## Oscillator energy, Penn gap and Tauc gap in two model phases of GeTe

### Premises and conventions

The imaginary part $\varepsilon_2(E)$ of the dielectric function at photon energy $E$ contains the interband transitions of the valence electrons. Free carriers, lattice vibrations and core transitions are left out, and the medium is treated as isotropic and nonmagnetic. The symbol $\varepsilon(0)$ is the low-energy limit of this electronic response. The moments are

$$M(r)=\frac{2}{\pi}\int_0^\infty E^{\,r}\,\varepsilon_2(E)\,dE .$$

The Tauc gap $E_T$ is the energy at which the straight line through $(E^2\varepsilon_2)^{1/2}$ at the absorption edge reaches zero. Band tails are left out, so $\varepsilon_2=0$ below $E_T$.

Two model spectra stand for amorphous and crystalline GeTe. For $E>E_T$ both have the form

$$\varepsilon_2(E)=\frac{A\,(E-E_T)^2}{E\left[(E^2-E_c^2)^2+\Gamma^2E^2\right]} .$$

All parameters are assumed:

| Model phase | $E_T$ (eV) | $E_c$ (eV) | $\Gamma$ (eV) |
|---|---|---|---|
| amorphous | 0.8 | 3.5 | 4.0 |
| crystalline | 0.6 | 2.0 | 2.0 |

Both phases have the same assumed valence-electron density, $n_v=$ 1.8 × 10²³ cm$^{-3}$. With the free-electron mass $m_e$, the plasma energy is

$$\hbar\omega_p=\hbar\sqrt{\frac{n_v e^2}{\varepsilon_0 m_e}},$$

which gives 15.8 eV. The amplitude $A$ of each phase is fixed by the f-sum rule $M(1)=(\hbar\omega_p)^2$.

The task is to find $\varepsilon(0)$ of each phase and the contrast between them.

### A wrong attempt

**The following argument is wrong, and so is its answer.**

1. The f-sum rule gives $M(1)=(\hbar\omega_p)^2$.
2. Absorption starts at the Tauc gap, so the oscillator energy $E_0$ and the Penn gap $E_p$ are both equal to $E_T$.
3. With all the strength assigned to this energy,
$$n^2(E)-1=\frac{(\hbar\omega_p)^2}{E_T^2-E^2},\qquad \varepsilon(0)=1+\left(\frac{\hbar\omega_p}{E_T}\right)^2 .$$

The wrong result is $\varepsilon(0)=$ 389 for the amorphous model and 690 for the crystalline one. The ratio of the two values of $\varepsilon(0)-1$ comes out as 1.78.

### The symptom

The index in step 3 diverges as $E$ approaches $E_T$ from below. The Kramers–Kronig relation, applied to the spectrum that defines $E_T$, gives

$$\varepsilon_1(E_T)-1=\frac{2}{\pi}\int_{E_T}^\infty\frac{E'\varepsilon_2(E')}{E'^2-E_T^2}\,dE' .$$

Near the edge $\varepsilon_2$ varies as $(E'-E_T)^2$, while the denominator varies as $E'-E_T$. The integrand therefore vanishes at the edge and the integral is finite. For the amorphous model it gives $\varepsilon_1(E_T)=$ 12.8. An infinite index and a finite one cannot belong to the same spectrum.

### The faulty line

Step 2 is the faulty line. It implies $M(-1)=M(1)/E_T^2$, that is,

$$\int_{E_T}^\infty E\,\varepsilon_2(E)\left(\frac{1}{E_T^2}-\frac{1}{E^2}\right)dE=0 .$$

The integrand is positive wherever there is absorption above $E_T$. The equality would require all the strength to sit in a line at $E_T$, but the Tauc edge has $\varepsilon_2=0$ there. The Tauc gap marks where the spectrum begins; $E_0$ and $E_p$ are averages over the whole spectrum.

### The mended derivation

**Oscillator parameters.** For $E<E_T$ the medium is transparent and $n^2=\varepsilon_1$. Expanding the Kramers–Kronig denominator in powers of $E^2/E'^2$ gives

$$n^2-1=M(-1)+M(-3)E^2+M(-5)E^4+\dots$$

The Wemple–DiDomenico form has the expansion

$$\frac{E_dE_0}{E_0^2-E^2}=\frac{E_d}{E_0}+\frac{E_d}{E_0^3}E^2+\dots$$

Matching the first two terms gives

$$E_0^2=\frac{M(-1)}{M(-3)},\qquad E_d^2=\frac{M(-1)^3}{M(-3)} .$$

With these parameters the form reproduces $n^2-1$ through order $E^2$.

**Penn gap.** Define $E_p^2=M(1)/M(-1)$. Since $\varepsilon(0)-1=M(-1)$, the f-sum rule gives

$$\varepsilon(0)=1+\left(\frac{\hbar\omega_p}{E_p}\right)^2 .$$

**Ordering of the energies.** Let $\langle\cdot\rangle$ be the average with the normalised weight $(2/\pi)\,\varepsilon_2/[E\,M(-1)]$. Then $E_p^2=\langle E^2\rangle$ and $E_0^{-2}=\langle E^{-2}\rangle$. The Cauchy–Schwarz inequality gives

$$1=\langle E\cdot E^{-1}\rangle^2\le\langle E^2\rangle\langle E^{-2}\rangle=\frac{E_p^2}{E_0^2} .$$

The weight lies above $E_T$, so $\langle E^{-2}\rangle<E_T^{-2}$. Together these results give

$$E_T<E_0\le E_p .$$

**Evaluation.** Substitute $t=E_T/E$ and write $q=E_c/E_T$ and $s=\Gamma/E_T$. The moments become

$$M(r)=\frac{2A}{\pi}E_T^{\,r-2}K_{1-r},\qquad K_m=\int_0^1\frac{t^m(1-t)^2}{(1-q^2t^2)^2+s^2t^2}\,dt .$$

The amplitude cancels in the two energies:

$$E_0=E_T\sqrt{\frac{K_2}{K_4}},\qquad E_p=E_T\sqrt{\frac{K_0}{K_2}} .$$

The remaining parameter follows from $E_d=[\varepsilon(0)-1]E_0$.

The absorption of the amorphous model peaks between $E_0$ and $E_p$, well above the Tauc gap, where it begins. The plot shows $\varepsilon_2(E)$ with these three energies marked, for $E_T=$ 0.8 eV, $E_c=$ 3.5 eV, $\Gamma=$ 4.0 eV and $\hbar\omega_p=$ 15.8 eV.

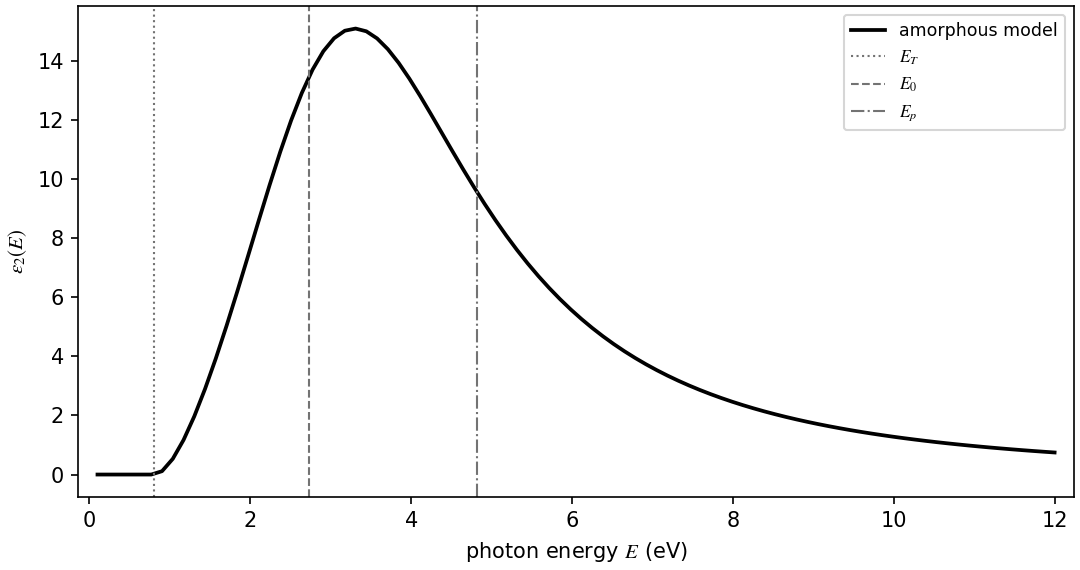

| Quantity | Amorphous model | Crystalline model |
|---|---|---|
| $E_T$ (eV) | 0.8 | 0.6 |
| $E_0$ (eV) | 2.73 | 1.77 |
| $E_p$ (eV) | 4.82 | 2.86 |
| $E_d$ (eV) | 29.1 | 53.5 |
| $\varepsilon(0)$, mended | 11.7 | 31.3 |
| $\varepsilon(0)$, wrong attempt | 389 | 690 |

### The size of the error

Dividing the wrong $\varepsilon(0)-1$ by the mended one gives the factor $(E_p/E_T)^2$. It is 36.4 for the amorphous model and 22.8 for the crystalline one.

The two factors differ, so the error does not cancel in the comparison of the phases. At equal $\hbar\omega_p$ the correct contrast is

$$\frac{\varepsilon_{\mathrm c}(0)-1}{\varepsilon_{\mathrm a}(0)-1}=\left(\frac{E_{p,\mathrm a}}{E_{p,\mathrm c}}\right)^2,$$

where a and c label the amorphous and crystalline models. Its value is 2.84, whereas the ratio of squared Tauc gaps gives 1.78. The slip thus overstates both dielectric constants and understates their contrast.

An error remains if $\varepsilon(0)$ is correct and $E_0$ alone is replaced by $E_T$. The coefficient of $E^2$ in $n^2$ is $M(-3)=[\varepsilon(0)-1]/E_0^2$, so it is overstated by $(E_0/E_T)^2$. This factor is 11.7 in the amorphous model and 8.68 in the crystalline one.